# Sixth-power relaxation of a nitride mask on a viscous pad oxide

## Model

A nitride mask occupies $0<z<h$ and rests on a pad oxide that occupies $-d<z<0$. The mask is an isotropic, linearly elastic layer with Young's modulus $E$ and Poisson ratio $-1<\nu<1/2$. It carries no stress when flat, and its upper face is free. The pad is an incompressible Newtonian fluid of uniform viscosity $\eta$ that slips neither on the mask nor on the rigid substrate. Both layers are laterally unbounded and in plane strain. No oxide grows, and the model contains no inertia, gravity or surface energy.

The interface between mask and pad is displaced by

$$u_x=U(t)\sin qx,\qquad u_z=W(t)\cos qx,$$

with wavelength $\lambda=2\pi/q$, and the equations are linearised in $U$ and $W$. A mode proportional to $e^{-st}$ has the rate $s$ and the relaxation time $\tau=1/s$. The abbreviations are

$$\bar E=\frac{E}{1-\nu^2},\quad D=\frac{\bar Eh^3}{12},\quad \kappa=\frac{1-2\nu}{2(1-\nu)},\quad a=qh,\quad b=qd.$$

Here $D$ is the bending stiffness of the mask, and $0<\kappa<3/4$.

## Results

**Sixth-power law.** Each wavenumber has a slow mode of rate $s$ and a fast mode of rate $s_f$. When both layers are thin, $qh\ll1$ and $qd\ll1$, the slow rate tends to

$$s_0=\frac{Dd^3q^6}{12\eta}=\frac{Eh^3d^3q^6}{144(1-\nu^2)\eta},\tag{1}$$

and the fast rate tends to $\bar Ehdq^2/\eta$. In this limit a deflection released without shear traction at the interface has the fraction $a^2b^2/48$ of its amplitude in the fast mode, and the rest relaxes at the rate (1).

**Four regimes.** The slow rate is the product of a leading term and a correction factor, given here through the first correction.

| Regime | Limit | Leading term of $s\eta/\bar E$ | Correction factor | Power of $q$ |
|---|---|---|---|---|
| I | $a\ll1$, $b\ll1$ | $a^3b^3/144$ | $1+ab/2-(a^2+b^2)/5$ | 6 |
| II | $a\ll1$, $b\to\infty$ | $a^3/24$ | $1-9a^2/20$ | 3 |
| III | $a\to\infty$, $b\ll1$ | $b^3/24$ | $1+\kappa b$ | 3 |
| IV | $a\gg1$, $b\gg1$ | $1/[4(1+\kappa)]$ | $1-(8a^2+2)e^{-2a}/(1+\kappa)-2e^{-2b}$ | 0 |

**Crossovers.** A crossover is defined as the point at which two leading terms are equal. Regime I meets II at $b=6^{1/3}$ and meets III at $a=6^{1/3}$, where $6^{1/3}$ = 1.82. Regime IV meets II when $a$, and III when $b$, equals $[6/(1+\kappa)]^{1/3}$.

**Stress and compliance.** In regime I, let the mask carry a uniform in-plane stress $\sigma$, positive in tension, let the substrate have a finite plane-strain modulus $\bar E_s$, and let the pad have a finite bulk modulus $K$. To leading order in $a$ and $b$,

$$\frac{s_0}{s}=\frac1{1+\Sigma}+\chi_s+\chi_K,\qquad \Sigma=\frac{12\sigma}{\bar Ea^2},\quad \chi_s=\frac{\bar Ea^3}{6\bar E_s},\quad \chi_K=\frac{\bar Ea^3b}{12K}.\tag{2}$$

**Shear elasticity of the pad.** If the pad of the basic model is replaced by an incompressible Maxwell fluid of shear modulus $\mu$, each relaxation time increases by $\eta/\mu$.

**Amplitude.** In regime I, with the period held fixed and the other premises of the basic model retained, the first amplitude corrections are

$$-\frac{\dot W}{W}=s_0\left[1-\frac32\frac{W^2}{d^2}+3\frac{W^2}{h^2}\right].\tag{3}$$

## Dimensional analysis

The linear problem contains the seven quantities $s$, $q$, $h$, $d$, $\bar E$, $\eta$ and $\nu$, built from three independent dimensions: length, stress and time. By the Buckingham theorem they form four dimensionless groups, so that

$$s=\frac{\bar E}{\eta}\,\Phi(a,b,\nu).\tag{4}$$

Multiplying $h$, $d$ and $\lambda$ by a common factor therefore leaves the rate unchanged. All relaxation times are proportional to $\eta/\bar E$, and the crossovers in $a$ and $b$ are independent of viscosity. At fixed geometry and fixed $\nu$, a change of temperature rescales the whole spectrum by one factor. The powers of $a$ and $b$ are left open by (4) and follow from the field equations.

## The rate at arbitrary thicknesses

### A function common to both layers

The stream function of the pad and the Airy stress function of the mask are both biharmonic. For a sinusoidal dependence on $x$, their profiles in a scaled depth $y$ obey $f''''-2f''+f=0$. The solution with $f(0)=f'(0)=0$ is

$$f=c_1(\sinh y-y\cosh y)+c_2\,y\sinh y.$$

Eliminating $c_1$ and $c_2$ in favour of $f(y)$ and $f'(y)$ gives

$$f''+f=2(Af'-Bf),\qquad 3f'-f'''=2(Cf-Bf'),\tag{5}$$

where, with $\Delta(y)=\sinh^2y-y^2$,

$$A=\frac{\sinh y\cosh y-y}{\Delta},\qquad B=\frac{y^2}{\Delta},\qquad C=\frac{\sinh y\cosh y+y}{\Delta}.$$

For small $y$, $\Delta=(y^4/3)(1+2y^2/15+\dots)$, and division of the series yields

$$A\simeq\frac2y\left(1+\frac{y^2}{15}\right),\quad B\simeq\frac3{y^2}\left(1-\frac{2y^2}{15}\right),\quad C\simeq\frac6{y^3}\left(1+\frac{y^2}5\right).\tag{6}$$

For large $y$, to first order in $e^{-2y}$,

$$A\simeq1+(4y^2-4y+2)e^{-2y},\quad B\simeq4y^2e^{-2y},\quad C\simeq1+(4y^2+4y+2)e^{-2y}.\tag{7}$$

### The pad

Put $y=q(z+d)$. The velocity $v_x=-f'\sin qx$, $v_z=f\cos qx$ is free of divergence and vanishes on the substrate. The Stokes equations give the pressure $p=\eta q(f'''-f')\cos qx$, and the stresses are

$$\sigma_{xz}=-\eta q(f''+f)\sin qx,\qquad \sigma_{zz}=\eta q(3f'-f''')\cos qx.$$

Write their values at the interface as $F_x\sin qx$ and $F_z\cos qx$. No slip there requires $\dot U=-f'(b)$ and $\dot W=f(b)$. For the column vectors $\mathbf X=(U,W)$ and $\mathbf F=(F_x,F_z)$, equation (5) gives

$$\mathbf F=2\eta q\,P\dot{\mathbf X},\qquad P=\begin{pmatrix}A(b)&B(b)\\B(b)&C(b)\end{pmatrix}.\tag{8}$$

### The mask

Put $y=q(h-z)$ and take the Airy function $q^{-2}g(y)\cos qx$. Then $\sigma_{xx}=g''\cos qx$, $\sigma_{zz}=-g\cos qx$ and $\sigma_{xz}=-g'\sin qx$. The free upper face requires $g(0)=g'(0)=0$, so $g$ also obeys (5). Hooke's law in plane strain contains the relations

$$\bar E\,\partial_xu_x=\sigma_{xx}-(1-2\kappa)\sigma_{zz},\qquad \bar E(\partial_zu_x+\partial_xu_z)=4(1-\kappa)\sigma_{xz}.$$

They give $\bar EqU=g''+g-2\kappa g$ and $\bar EqW=3g'-g'''-2\kappa g'$ at $y=a$. Continuity of traction sets $g(a)=-F_z$ and $g'(a)=-F_x$, whence

$$\mathbf X=-\frac{2}{\bar Eq}M\mathbf F,\qquad M=\begin{pmatrix}A(a)&-B(a)-\kappa\\-B(a)-\kappa&C(a)\end{pmatrix}.\tag{9}$$

### The two modes

Equations (8) and (9) combine to $\mathbf X=-(4\eta/\bar E)MP\dot{\mathbf X}$. The rates follow from the eigenvalues $\Lambda_\pm$ of $MP$:

$$s=\frac{\bar E}{4\eta\Lambda_+},\qquad s_f=\frac{\bar E}{4\eta\Lambda_-},\qquad \Lambda_\pm=\frac T2\pm\sqrt{\frac{T^2}4-J}.\tag{10}$$

The trace and the determinant are

$$T=C(a)C(b)-2[B(a)+\kappa]B(b)+A(a)A(b),$$

$$J=\det M\,\det P=\frac{1+(1-\kappa^2)\sinh^2a+(1-\kappa)^2a^2}{\Delta(a)}\cdot\frac{\cosh^2b+b^2}{\Delta(b)}.$$

The symmetric matrices $M$ and $P$ have positive diagonal elements and positive determinants, so both are positive definite. The eigenvalues of their product are then real and positive, and both modes decay without oscillation. The function in (4) is $\Phi=1/(4\Lambda_+)$.

## Thin mask on a thin pad

### The sixth power and its correction

Let $\rho^2=a^2+b^2\ll1$. By (6), the first term of $T$ is $36(1+\rho^2/5)/(a^3b^3)$, and the product $-2B(a)B(b)$ begins with $-18/(a^2b^2)$. Relative to the first term, the term in $\kappa$ is $-\kappa a^3b/6$ and the product $A(a)A(b)$ is $a^2b^2/9$; both are of fourth order. Thus

$$T=\frac{36}{a^3b^3}\left[1-\delta+O(\rho^4)\right],\qquad \delta=\frac{ab}2-\frac{a^2+b^2}5.$$

The determinant begins with $9/(a^4b^4)$, so $\Lambda_-\simeq J/T\simeq1/(4ab)$. This gives the fast rate $s_f\simeq\bar Eab/\eta$. The ratio $\Lambda_-/T\simeq a^2b^2/144$ is also of fourth order, and $\Lambda_+=T-\Lambda_-$ leads to

$$s=s_0\left[1+\delta+O(\rho^4)\right].\tag{11}$$

This proves (1) and the first row of the table.

The terms $-a^2/5$ and $-b^2/5$ come from the normal compliance of the mask and the normal resistance of the pad. The term $ab/2$ comes from the off-diagonal elements, which couple normal and tangential motion. The sum factorises:

$$\delta=-\frac{q^2}{10}(2h-d)(h-2d).$$

The second-order correction therefore raises the rate for $1/2<h/d<2$, vanishes at the ends of this interval, and lowers the rate outside it. Since $\delta\propto q^2$, the local exponent is $\partial\ln s/\partial\ln q=6+2\delta+O(\rho^4)$.

### Release of a deflection

Suppose that the interface carries no shear traction at $t=0$, so that $F_x=0$. Equation (9) gives $W=-2C(a)F_z/(\bar Eq)$, and the inverse of (8) gives $\dot W=A(b)F_z/(2\eta q\det P)$. The initial rate $s_i=-\dot W/W$ is

$$s_i=\frac{\bar E}{4\eta}\frac{A(b)}{C(a)\det P}\simeq\frac{\bar Ea^3b^3}{36\eta}=4s_0.$$

The subsequent motion is a sum of the two modes,

$$\frac{W(t)}{W(0)}=(1-r)e^{-st}+re^{-s_ft},\qquad r=\frac{s_i-s}{s_f-s}\simeq\frac{a^2b^2}{48},$$

where $r$ follows from matching the initial slope. The denominator 36 thus describes a pad with a shear-free top. Shear traction builds up over the time $1/s_f$, during which the fast mode removes the fraction $r$ of the deflection, and the remainder relaxes with the denominator 144.

## Thick layers and crossovers

### Thin mask on a pad of any thickness

Let $a\to0$ at fixed $b$. Then $T=6C(b)/a^3-6B(b)/a^2+O(1/a)$ and $J=O(a^{-4})$, so $\Lambda_-=O(1/a)$ and

$$s=\frac{\bar Ea^3}{24\eta\,C(b)}\left[1+a\frac{B(b)}{C(b)}+O(a^2)\right].\tag{12}$$

The factor $1/C(b)$ rises from $b^3/6$ at small $b$ to $1-(4b^2+4b+2)e^{-2b}$ at large $b$. The rate therefore saturates with pad thickness at the leading value $Dq^3/(2\eta)$.

For $b\to\infty$ the term linear in $a$ vanishes and $P$ becomes the unit matrix. Then $T=A(a)+C(a)\simeq6/a^3+16/(5a)$ and $\Lambda_-\simeq1/(2a)$. Their difference is $\Lambda_+\simeq(6/a^3)(1+9a^2/20)$, which proves row II.

### Mask of any thickness on a thin pad

For $b\to0$ at fixed $a$, the same steps with the layers exchanged give

$$s=\frac{\bar Eb^3}{24\eta\,C(a)}\left[1+b\,\frac{B(a)+\kappa}{C(a)}+O(b^2)\right].\tag{13}$$

As $a\to\infty$, $C(a)\to1$ and $B(a)\to0$, which proves row III. The mask then responds as an elastic half-space, and its thickness drops out of the rate.

### Both layers thick

For $a,b\to\infty$, $P$ is the unit matrix and $M$ has the eigenvalues $1\pm\kappa$. The slow mode has the unit eigenvector $\mathbf v=(-1,1)/\sqrt2$. Let $M_1$ and $P_1$ be the exponential terms supplied by (7), taken small compared with $\kappa$. First-order perturbation theory shifts $\Lambda_+$ by

$$\mathbf v^{\mathsf T}M_1\mathbf v+(1+\kappa)\,\mathbf v^{\mathsf T}P_1\mathbf v=(8a^2+2)e^{-2a}+2(1+\kappa)e^{-2b}.$$

Substitution in (10) proves row IV.

### Sequence of regimes

Equating $a^3b^3/144$ with $a^3/24$ gives $b^3=6$, and equating it with $b^3/24$ gives $a^3=6$. Equating either cubic law with $1/[4(1+\kappa)]$ gives the other two crossovers. For $h/d>(1+\kappa)^{1/3}$, a decreasing wavelength passes through I, III and IV, with the crossovers

$$\lambda_1=\frac{2\pi h}{6^{1/3}},\qquad \lambda_2=2\pi d\left(\frac{1+\kappa}{6}\right)^{1/3}.\tag{14}$$

For $d/h>(1+\kappa)^{1/3}$ the sequence is I, II, IV, and $h$ and $d$ are exchanged in (14). In either case the thicker layer sets the short-wavelength end of the sixth-power law.

## Stress, compliance and amplitude

### The reduced equations

In regime I the leading term of $T$ is $C(a)C(b)$. Keeping the corresponding elements of (8) and (9), with the pressure amplitude $\hat p=-F_z$, gives

$$\hat p=Dq^4W,\qquad \dot W=-\frac{d^3q^2}{12\eta}\,\hat p.$$

These are the thin-plate equation and the Reynolds lubrication equation for a film whose faces are tangentially at rest. Four powers of $q$ come from bending, one from the pressure gradient and one from the divergence of the flux. The derivations of (2) and (3) take these two equations as their premises, with the pressure uniform across the pad.

An in-plane stress changes the plate equation to $\hat p=(Dq^4+\sigma hq^2)W$. An elastic substrate is depressed by $2\hat p/(\bar E_sq)$, which is the half-space limit of (9). Compression of the pad takes up a further thickness $\hat pd/K$. Conservation of oxide then reads

$$\left[\frac1{Dq^4+\sigma hq^2}+\frac2{\bar E_sq}+\frac dK\right]\frac{\partial\hat p}{\partial t}=-\frac{d^3q^2}{12\eta}\,\hat p.$$

Multiplication by $Dq^4$ gives (2). Its three parameters are now taken one at a time.

### In-plane stress

With $\chi_s=\chi_K=0$ the rate is $s=s_0(1+\Sigma)$. The mask counts as tension-free when $|\Sigma|\ll1$. For $\Sigma\gg1$ the rate follows a fourth-power law,

$$s=\frac{\sigma hd^3q^4}{12\eta}\left(1+\frac1\Sigma\right).$$

The crossover $\Sigma=1$ lies at the stress $\bar Ea^2/12$ or, for a given tension, at the wavelength

$$\lambda_\sigma=2\pi h\sqrt{\frac{\bar E}{12\sigma}}.$$

For a mask under tension with $h>d$, the sixth-power range is therefore $\lambda_1\ll\lambda\ll\lambda_\sigma$.

Under compression the deflection grows when $\Sigma<-1$. Maximising $-s$ over $q$ gives $q^2h^2=8|\sigma|/\bar E$ and the growth rate $16|\sigma|^3d^3/(9\eta\bar E^2h^3)$, provided that this wavenumber lies in regime I.

### Substrate and pad compliance

An elastic substrate gives $s=s_0/(1+\chi_s)$. For $\chi_s\ll1$ this is $s_0(1-\chi_s)$, so the substrate counts as rigid when $\bar E_s\gg\bar Ea^3/6$. For $\chi_s\gg1$ the rate is $(\bar E_sb^3/24\eta)(1-1/\chi_s)$, a cubic law governed by the substrate modulus.

A compressible pad gives $s=s_0/(1+\chi_K)$. For $\chi_K\ll1$ this is $s_0(1-\chi_K)$, so the pad counts as incompressible when $K\gg\bar Ea^3b/12$. For $\chi_K\gg1$ the rate is $(Kd^2q^2/12\eta)(1-1/\chi_K)$, whose leading term describes diffusion of pressure with the diffusivity $Kd^2/(12\eta)$.

### Maxwell pad

In an incompressible Maxwell fluid, twice the strain rate equals $(1/\eta+\mu^{-1}\partial_t)$ acting on the deviatoric stress. For a mode $e^{-st}$, the factor $1/\eta$ in (4) is replaced by $1/\eta-s/\mu$. Solving $s=\bar E\Phi(1/\eta-s/\mu)$ gives, for all $a$ and $b$,

$$\tau=\frac{\eta}{\bar E\Phi}+\frac\eta\mu.$$

The fast mode obeys the same relation with $1/(4\Lambda_-)$ in place of $\Phi$. For $\mu\gg\bar E\Phi$ the slow rate is lowered by the fraction $\bar E\Phi/\mu$. For $\mu\ll\bar E\Phi$ the relaxation time tends to the Maxwell time $\eta/\mu$.

### Finite amplitude

A finite deflection $w(x,t)$ changes the local pad thickness and stretches the mask. Each effect changes the rate at second order in $W$, so the two corrections add at that order.

For the first effect, replace $d^3$ in the Reynolds flux by $(d+w)^3$. With $\omega=w/d$, $\theta=qx$ and time in units of $1/s_0$,

$$\partial_t\omega=\partial_\theta\left[(1+\omega)^3\partial_\theta^5\omega\right].$$

The free second harmonic decays at the rate $64s_0$. After this transient, put $\omega=\epsilon\cos\theta+c\,\epsilon^2\cos2\theta+O(\epsilon^3)$ with $\epsilon=W/d$. At order $\epsilon^2$, the terms in $\cos2\theta$ give $-2c=-64c-3$, so $c=-3/62$. Through order $\epsilon^3$, the terms in $\cos\theta$ give

$$\dot\epsilon=-\epsilon-\left(\frac{93}2c+\frac34\right)\epsilon^3=-\epsilon+\frac32\epsilon^3.$$

For the second effect, a mask of fixed period acquires the mean strain $\tfrac12\langle(\partial_xw)^2\rangle=q^2W^2/4$. The resulting tension is uniform at leading order because $s_f\gg s$. It equals $\bar Eq^2W^2/4$, which corresponds to $\Sigma=3W^2/h^2$. The sum of the two corrections is (3), and both are small when $W\ll d$ and $W\ll h$.

## Numbers for a nitride mask on pad oxide

Take $h$ = 200 nm, $d$ = 50 nm and $\lambda$ = 2000 nm at 1100 °C. The temperature enters through the material constants, which are given the assumed values $E$ = 300 GPa, $\nu$ = 0.25 and $\eta$ = 10¹³ Pa s. All numbers below belong to this model system.

These inputs give $\bar E$ = 320 GPa, $\kappa$ = 0.333, $a$ = 0.628 and $b$ = 0.157. Both scaled thicknesses lie below $6^{1/3}$, on the side of regime I. At this wavelength either layer would reach its crossover at a thickness of 578 nm.

Equation (1) gives $s_0$ = 2.14 × 10⁻⁷ s⁻¹, or a relaxation time of 4.68 × 10⁶ s. The correction factor in (11) is $1+\delta$ = 0.965. The full expression (10) gives $s/s_0$ = 0.960 and $\tau$ = 4.87 × 10⁶ s, with the local exponent 5.91. The fast mode has the relaxation time 475 s and the weight $r$ = 2.6 × 10⁻⁴.

The crossovers (14) lie at $\lambda_1$ = 692 nm and $\lambda_2$ = 190 nm. The table compares the rate from (10) with $s_0$ and with the leading terms $s_{\rm III}$ and $s_{\rm IV}$ of regimes III and IV, at fixed thicknesses.

| $\lambda$ (nm) | $\tau$ (s) | $s/s_0$ | $s/s_{\rm III}$ | $s/s_{\rm IV}$ |
|---|---|---|---|---|
| 8000 | 1.92 × 10¹⁰ | 0.998 | 6.45 × 10⁻⁴ | 8.67 × 10⁻⁹ |
| 4000 | 3.02 × 10⁸ | 0.991 | 0.00512 | 5.51 × 10⁻⁷ |
| 2000 | 4.87 × 10⁶ | 0.960 | 0.0397 | 3.42 × 10⁻⁵ |
| 1000 | 9.09 × 10⁴ | 0.804 | 0.266 | 0.00183 |
| 500 | 3580 | 0.319 | 0.845 | 0.0466 |
| 250 | 470 | 0.0380 | 0.805 | 0.355 |
| 125 | 171 | 0.00163 | 0.276 | 0.975 |

The rate falls to nine tenths of $s_0$ at a wavelength of 1330 nm. During an anneal of 3600 s, the slow mode at 2000 nm loses the fraction 7.4 × 10⁻⁴ of its amplitude. The wavelength whose relaxation time equals the anneal time is 501 nm, which is shorter than $\lambda_1$.

The slow rate follows the sixth-power law at long wavelengths, bends towards the cubic law in the narrow interval between $\lambda_1$ and $\lambda_2$, and levels off at $s_{\rm IV}$ = 0.00600 s⁻¹ at short wavelengths. The figure shows the full expression (10) with the leading terms of regimes I, III and IV, which intersect at the two crossovers, for $h$ = 200 nm, $d$ = 50 nm and the assumed $E$, $\nu$ and $\eta$.

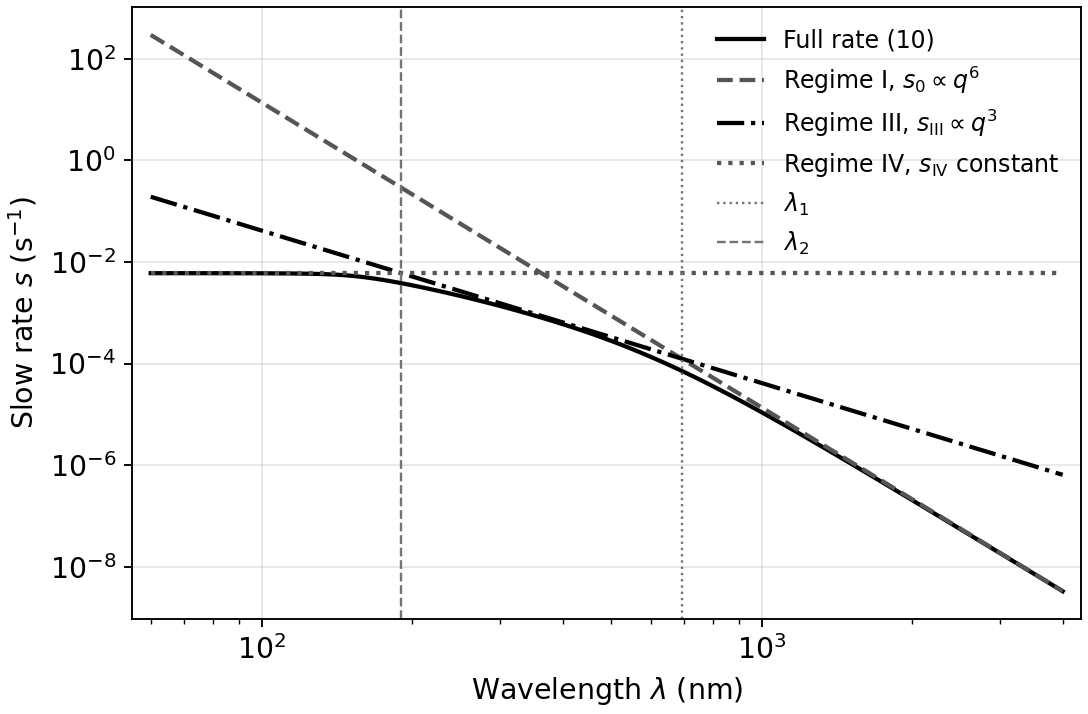

The next table adds one further parameter at a time, each with an assumed value. Its crossover is the value at which the corresponding group equals 1 for $\lambda$ = 2000 nm.

| Parameter | Assumed value (GPa) | Crossover (GPa) | Group |
|---|---|---|---|
| Tension $\sigma$ | 1 | 10.5 | $\Sigma$ = 0.0950 |
| Substrate modulus $\bar E_s$ | 150 | 13.2 | $\chi_s$ = 0.0882 |
| Pad bulk modulus $K$ | 40 | 1.04 | $\chi_K$ = 0.0260 |
| Pad shear modulus $\mu$ | 30 | 0.00205 | $\bar E\Phi/\mu$ = 6.84 × 10⁻⁵ |

All four groups are below one tenth. With the first three acting together, (2) gives $s/s_0$ = 0.973 at leading order in $a$ and $b$. For an assumed amplitude of 5 nm, the bracket in (3) is 0.987. The assumed tension places $\lambda_\sigma$ at 6490 nm, so the wavelength of 2000 nm lies between the crossover to the cubic law at $\lambda_1$ and the crossover to the fourth-power law at $\lambda_\sigma$.